# Biexciton luminescence line shape and giant oscillator strength

## Statement

An exciton X has translational mass $M$ and energy $E_X$ at rest. Two excitons bind into a biexciton XX with binding energy $E_b>0$, so that XX at rest has energy $2E_X-E_b$. Let $K$ be the biexciton wavevector, $v_0$ the volume of the primitive cell, $T$ the temperature of the biexciton gas, and

$$\kappa=\frac{\sqrt{M E_b}}{\hbar},\qquad \varepsilon=\frac{\hbar^2K^2}{4M},\qquad t=\frac{k_BT}{E_b}.$$

Under premises P1 to P5 below, the following hold.

**(a) Photon energy.** The decay of XX into X and a photon emits

$$\hbar\omega=E_X-E_b-\varepsilon .$$

**(b) Line shape.** The emission spectrum lies below the edge $E_X-E_b$ and has the form

$$I(\hbar\omega)\propto\frac{\sqrt{\varepsilon}\;e^{-\varepsilon/k_BT}}{(1+\varepsilon/E_b)^2},\qquad \varepsilon=E_X-E_b-\hbar\omega\ge 0 .$$

For $t\to0$ at fixed $\varepsilon/k_BT$ this becomes the inverted Maxwell band $\sqrt{\varepsilon}\,e^{-\varepsilon/k_BT}$. The maximum lies at

$$\varepsilon_p=\frac{2k_BT}{2+3t+\sqrt{4+20t+9t^2}} .$$

**(c) Giant strength.** The squared dipole matrix element for X → XX, starting from one exciton at rest, exceeds that for exciton creation per primitive cell by the factor

$$G=\frac{8\pi}{\kappa^3v_0}$$

whenever $\kappa^3v_0<8\pi$. The corresponding ratio of oscillator strengths is $(1-E_b/E_X)\,G$.

**(d) Two-photon resonance.** Two photons of equal energy create XX from the ground state at

$$\hbar\omega=E_X-\tfrac12E_b .$$

## Premises and conventions

**P1. Excitons.** Excitons are structureless bosons of two species $\lambda=+,-$, created by $b^\dagger_{\lambda,\mathbf k}$, with the common energy $E_X+\hbar^2k^2/(2M)$. The crystal has $N$ primitive cells, volume $V=Nv_0$ and periodic boundaries, and is large compared with $1/\kappa$.

**P2. Binding.** The biexciton consists of one exciton of each species in an s-wave bound state. The attraction has zero range, so the free relative equation holds for every separation $r>0$.

**P3. Light.** Circularly polarised light of handedness $\lambda$ couples to species $\lambda$. Each cell contributes the same transition dipole $d$ for both species. The photon wavevector is set to zero, and the coupling is treated in the lowest order that gives the process.

**P4. Gas.** Biexcitons follow a Boltzmann distribution in kinetic energy. The exciton states into which they decay are empty.

**P5. Spectrum.** The levels have no broadening. The photon prefactor $\omega^3$ of spontaneous emission and the refractive index are held constant across the band.

"Strength" means the squared modulus of a dipole matrix element. The oscillator strength of a transition $i\to f$ is this strength times $2m_e(E_f-E_i)/(\hbar^2e^2)$, where $m_e$ is the free-electron mass.

## Proof of (a): energy and momentum

Write the wavevectors of the two excitons as $\mathbf K/2+\mathbf k$ and $\mathbf K/2-\mathbf k$. The cross terms cancel in the sum of the kinetic energies:

$$\frac{\hbar^2}{2M}\left(\left|\tfrac{\mathbf K}{2}+\mathbf k\right|^2+\left|\tfrac{\mathbf K}{2}-\mathbf k\right|^2\right)=\frac{\hbar^2K^2}{4M}+\frac{\hbar^2k^2}{M}.$$

The first term is the motion of the pair as a whole, with mass $2M$. The second is the relative motion, with reduced mass $M/2$. Binding replaces the relative energy by $-E_b$, hence

$$E_{XX}(K)=2E_X-E_b+\frac{\hbar^2K^2}{4M}.$$

The photon carries no wavevector by P3, so the remaining exciton takes the whole of $\mathbf K$. Energy conservation gives

$$\hbar\omega=E_{XX}(K)-E_X-\frac{\hbar^2K^2}{2M}=E_X-E_b-\frac{\hbar^2K^2}{4M}.$$

The exciton left behind has twice the kinetic energy of the biexciton, because it carries the same momentum with half the mass. The photon pays the difference. A faster biexciton therefore emits a photon of lower energy, which inverts the thermal distribution on the photon-energy axis.

## Proof of (c): the bound state and its strength

**Relative wavefunction.** For an s state put $\phi(r)=u(r)/r$. The free relative equation for $r>0$ is

$$-\frac{\hbar^2}{M}u''=-E_bu .$$

Its solution that decays at large $r$ is $u\propto e^{-\kappa r}$, with $\kappa=\sqrt{ME_b}/\hbar$. Normalisation requires

$$1=A^2\int_0^\infty4\pi r^2\,\frac{e^{-2\kappa r}}{r^2}\,dr=A^2\,\frac{2\pi}{\kappa},$$

so that

$$\phi(r)=\sqrt{\frac{\kappa}{2\pi}}\;\frac{e^{-\kappa r}}{r}.$$

**Momentum amplitudes.** Define $\tilde\phi(\mathbf k)=V^{-1/2}\int\phi(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The angular integral leaves

$$\tilde\phi(k)=\frac{1}{\sqrt V}\sqrt{\frac{\kappa}{2\pi}}\;\frac{4\pi}{k}\int_0^\infty e^{-\kappa r}\sin(kr)\,dr .$$

The remaining integral equals $k/(\kappa^2+k^2)$. Therefore

$$|\tilde\phi(k)|^2=\frac{8\pi\kappa}{V(\kappa^2+k^2)^2},\qquad |\tilde\phi(0)|^2=\frac{8\pi}{\kappa^3V}.$$

Since $\sum_{\mathbf k}|\tilde\phi(k)|^2=1$, the normalised biexciton state is

$$|XX,\mathbf K\rangle=\sum_{\mathbf k}\tilde\phi(k)\,b^\dagger_{+,\mathbf K/2+\mathbf k}\,b^\dagger_{-,\mathbf K/2-\mathbf k}|0\rangle .$$

**Exciton creation.** Let $b^\dagger_{\lambda,\mathbf R}$ create an excitation in cell $\mathbf R$. The part of the dipole operator that creates excitons is

$$D^\dagger_\lambda=d\sum_{\mathbf R}b^\dagger_{\lambda,\mathbf R}=d\sqrt N\,b^\dagger_{\lambda,0},$$

because $b^\dagger_{\lambda,0}=N^{-1/2}\sum_{\mathbf R}b^\dagger_{\lambda,\mathbf R}$. The transition from the ground state to X has strength $N|d|^2$ for the crystal, or $|d|^2$ per cell.

**Biexciton creation.** Start with one $+$ exciton at rest and apply light of handedness $-$. The new exciton also has zero wavevector, so the term $\mathbf k=0$ of the biexciton state contributes:

$$\langle XX,0|D^\dagger_-\,b^\dagger_{+,0}|0\rangle=d\sqrt N\,\tilde\phi(0)^* .$$

Its squared modulus is

$$N|d|^2\,\frac{8\pi}{\kappa^3V}=|d|^2\,\frac{8\pi}{\kappa^3v_0}.$$

Division by $|d|^2$ gives $G$. The volume of the crystal has dropped out: the factor $N$ from the coherent sum over cells cancels the factor $1/V$ from the momentum amplitude. What remains is the number of cells in the volume $8\pi/\kappa^3$.

**Oscillator strength.** The transition energies are $E_X$ for exciton creation and $E_X-E_b$ for X → XX at $K=0$. Their ratio multiplies $G$ and gives $(1-E_b/E_X)G$. At fixed $M$ and $v_0$, $G$ scales as $E_b^{-3/2}$, so weaker binding gives a larger $G$.

**Role of the zero range.** A wavefunction that stays finite at $r=0$ shows how the limit is reached. Take

$$\phi_\beta(r)\propto\frac{e^{-\kappa r}-e^{-\beta r}}{r},\qquad \beta>\kappa .$$

The two integrals needed are

$$\int_0^\infty\left(e^{-\kappa r}-e^{-\beta r}\right)^2dr=\frac{(\beta-\kappa)^2}{2\kappa\beta(\kappa+\beta)},\qquad
\int_0^\infty r\left(e^{-\kappa r}-e^{-\beta r}\right)dr=\frac{\beta^2-\kappa^2}{\kappa^2\beta^2}.$$

With them the strength ratio becomes

$$G_\beta=\frac{1}{v_0}\,\frac{\left|\int\phi_\beta\,d^3r\right|^2}{\int|\phi_\beta|^2d^3r}=\frac{8\pi}{\kappa^3v_0}\left(1+\frac{\kappa}{\beta}\right)^3 .$$

It tends to $G$ when $\kappa/\beta\to0$, that is, when the bound state extends far beyond the length $1/\beta$.

**Role of the species.** If both excitons belong to one species, the normalised state is $2^{-1/2}\sum_{\mathbf k}\tilde\phi(k)\,b^\dagger_{\mathbf k}b^\dagger_{-\mathbf k}|0\rangle$. The matrix element of $b^\dagger_0$ from one exciton at rest is then $\sqrt2\,\tilde\phi(0)^*$, and the strength ratio is $2G$. The numerical prefactor thus depends on the internal composition of the pair, while the scaling with $1/(\kappa^3v_0)$ is the same in both cases.

## Proof of (b): the luminescence band

**Matrix element.** Emission of a photon of handedness $-$ removes a $-$ exciton of zero wavevector. In $|XX,\mathbf K\rangle$ this selects $\mathbf k=\mathbf K/2$ and leaves a $+$ exciton of wavevector $\mathbf K$. The strength is

$$N|d|^2\,|\tilde\phi(K/2)|^2=|d|^2\,\frac{8\pi}{\kappa^3v_0}\,\frac{1}{\left(1+K^2/4\kappa^2\right)^2}.$$

Emission of the other handedness selects $\mathbf k=-\mathbf K/2$ and has the same strength, since $\tilde\phi$ is even. From $\varepsilon=\hbar^2K^2/(4M)$ and $E_b=\hbar^2\kappa^2/M$ follows

$$\frac{K^2}{4\kappa^2}=\frac{\varepsilon}{E_b}.$$

The decay rate is therefore proportional to $(1+\varepsilon/E_b)^{-2}$.

**Population.** The number of states between $K$ and $K+dK$ is proportional to $K^2dK$. With $K=2\sqrt{M\varepsilon}/\hbar$,

$$K^2\,\frac{dK}{d\varepsilon}=\frac{4M^{3/2}}{\hbar^3}\sqrt\varepsilon .$$

Each state has the Boltzmann weight $e^{-\varepsilon/k_BT}$. By (a), each $\varepsilon$ corresponds to one photon energy, with $|d(\hbar\omega)|=d\varepsilon$. The product of state density, weight and decay rate is the spectrum in (b).

**Limit.** At fixed $x=\varepsilon/k_BT$ the last factor is $(1+tx)^{-2}$, which tends to 1 for $t\to0$. The Maxwell form $\sqrt x\,e^{-x}$ remains.

The limit $t\to0$ at fixed $x$ is illustrated by plotting $\sqrt x\,e^{-x}(1+tx)^{-2}$ against the photon energy measured from the edge in units of $k_BT$, which is $-x$, for $t=0$, 0.1 and 0.5. As $t$ decreases, the band rises towards the inverted Maxwell form and its peak moves away from the edge.

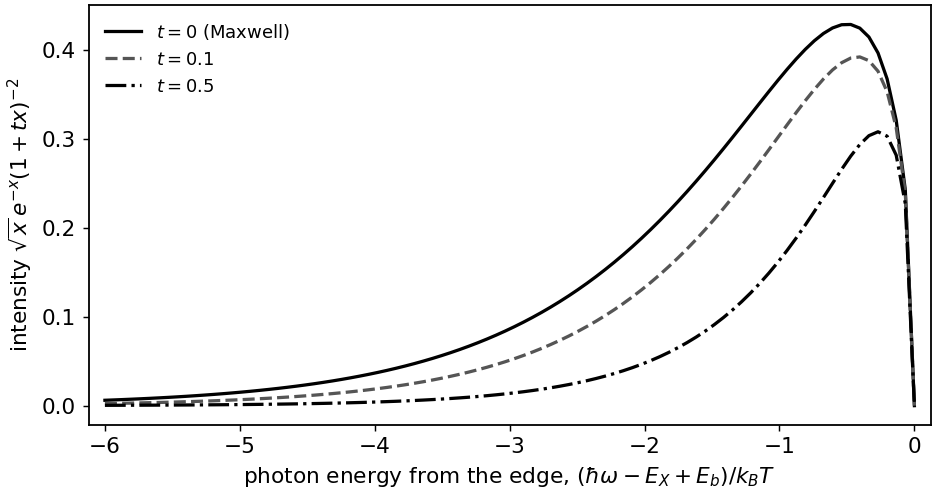

**Maximum.** Setting the logarithmic derivative of $\sqrt x\,e^{-x}(1+tx)^{-2}$ to zero gives

$$\frac{1}{2x}-1-\frac{2t}{1+tx}=0\quad\Longrightarrow\quad 2tx^2+(2+3t)x-1=0 .$$

The positive root is

$$x_p=\frac{2}{2+3t+\sqrt{4+20t+9t^2}} .$$

It is the maximum, because the spectrum vanishes at $x=0$ and for $x\to\infty$ and is positive between. For $t\to0$ it tends to $1/2$. For $t>0$ the denominator exceeds 4, so the peak lies closer to the edge than $k_BT/2$.

**Width of the Maxwell limit.** The half-maximum points of $\sqrt x\,e^{-x}$ satisfy $8x\,e^{1-2x}=1$. The roots are $x=$ 0.0509 and $x=$ 1.85, so the full width at half maximum is 1.80 $k_BT$.

## Proof of (d): two-photon resonance

Two photons of negligible wavevector create a biexciton with $K=0$. Energy conservation reads $2\hbar\omega=2E_X-E_b$, which gives $\hbar\omega=E_X-E_b/2$.

The transition is allowed when one photon of each handedness is absorbed. The intermediate state is an exciton at rest, and it lies above the photon energy by

$$E_X-\hbar\omega=\tfrac12E_b .$$

Either species may be created first. In second-order perturbation theory, with the photon-absorbing terms of the coupling, the two paths contribute equally. Apart from the field amplitudes and a common sign, their sum is

$$2\,\frac{N d^2\,\tilde\phi(0)^*}{E_X-\hbar\omega}=\frac{4N d^2\,\tilde\phi(0)^*}{E_b},$$

which is not zero. This completes the proof.

## Numerical illustration: the M band of CuCl

The biexciton binding energy is given as $E_b=$ 32 meV, and the gas temperature as $T=$ 20 K. Compiled values for zinc-blende CuCl are the room-temperature lattice constant $a=$ 5.4202 Å and the band gap 3.39 eV at 2 K (both listed by arXiv:1206.3780). Two parameters of the model are assumed: an exciton mass $M=$ 2.5 $m_e$ and an exciton binding energy of 0.2 eV. The results below are therefore those of the model.

**Energies.** Subtracting the exciton binding energy from the gap gives $E_X=$ 3.190 eV. The edge of the M band lies at $E_X-E_b=$ 3.158 eV, and the two-photon resonance at $E_X-E_b/2=$ 3.174 eV.

**Line shape.** The thermal energy is $k_BT=$ 1.72 meV, hence $t=$ 0.0539. The peak lies $\varepsilon_p=$ 0.780 meV below the edge, compared with $k_BT/2=$ 0.862 meV for the Maxwell form. The full width at half maximum of the band in (b) is 2.81 meV.

**Strength.** The decay constant gives $1/\kappa=$ 0.976 nm. The face-centred cubic lattice has four primitive cells in its cubic cell, so $v_0=a^3/4=$ 0.0398 nm³. Then

$$G=\frac{8\pi}{\kappa^3v_0}$$

equals 587, and the ratio of oscillator strengths $(1-E_b/E_X)G$ equals 581. In this model, one exciton at rest offers the X → XX transition an oscillator strength several hundred times that of exciton creation per primitive cell.